# Which film for Γ electrons?

Hi Nilufar,

If you need most electrons in Γ at 300 K, none of our four thicknesses will do. Thinning won't help; a higher bulk L edge will.

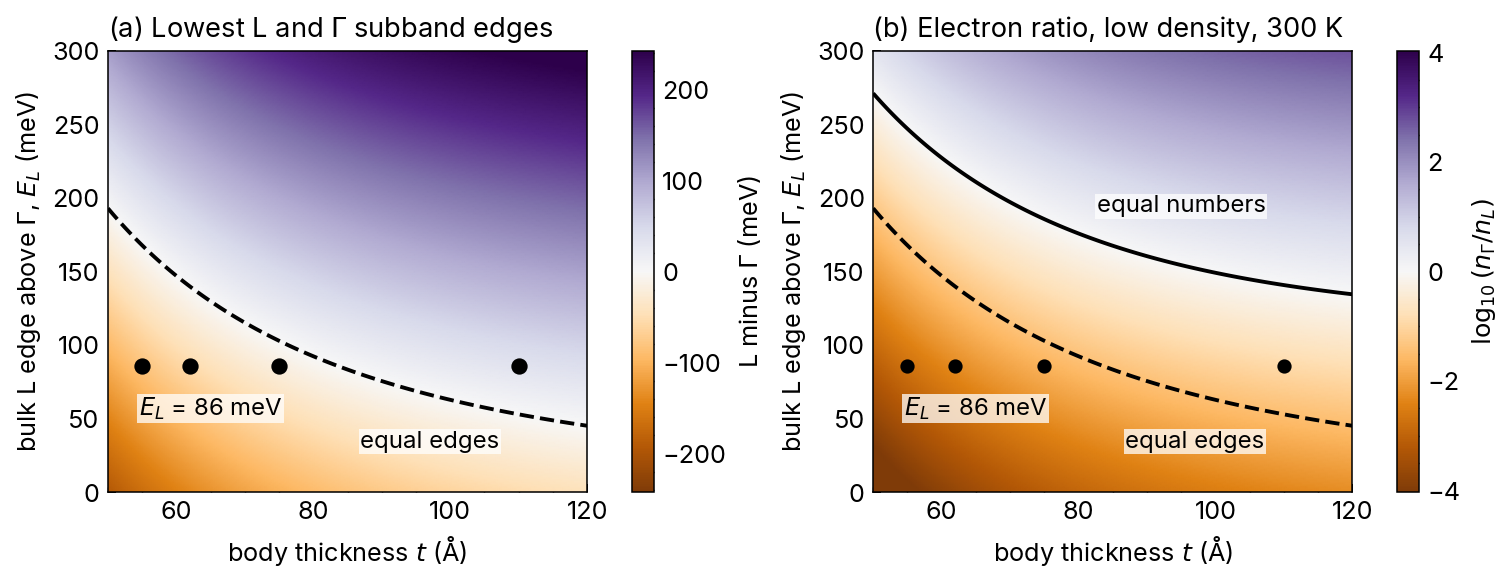

Start with the dots in (a). Confinement lifts the light Γ electrons more than the heavier L electrons, so thinning carries the film leftward across the dashed curve, where the lowest level changes from Γ to L. Only one dot is still on the Γ side.

Now find that dot in (b). Its colour is near −1: about ten L electrons for each Γ electron, although Γ is lower in energy. The reason is room. L has four valleys, each with a density-of-states mass of 0.299 against 0.0385 for Γ (in free-electron masses), so it offers about $4\times0.299/0.0385\approx31$ times as many states per unit energy. To offset that, L must lie higher by roughly

$$k_BT\ln 31\approx 26\ \text{meV}\times3.43\approx 89\ \text{meV}.$$

Check this against the vertical distance between the two curves at the right edge.

For your order, go straight up from the 110 Å dot to the solid curve. The height you read there is the minimum $E_L$ to ask for. This is a hard-wall, low-density estimate, so leave some margin.

Best,
Tomasi

Run time: a run of the calculation behind this took 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
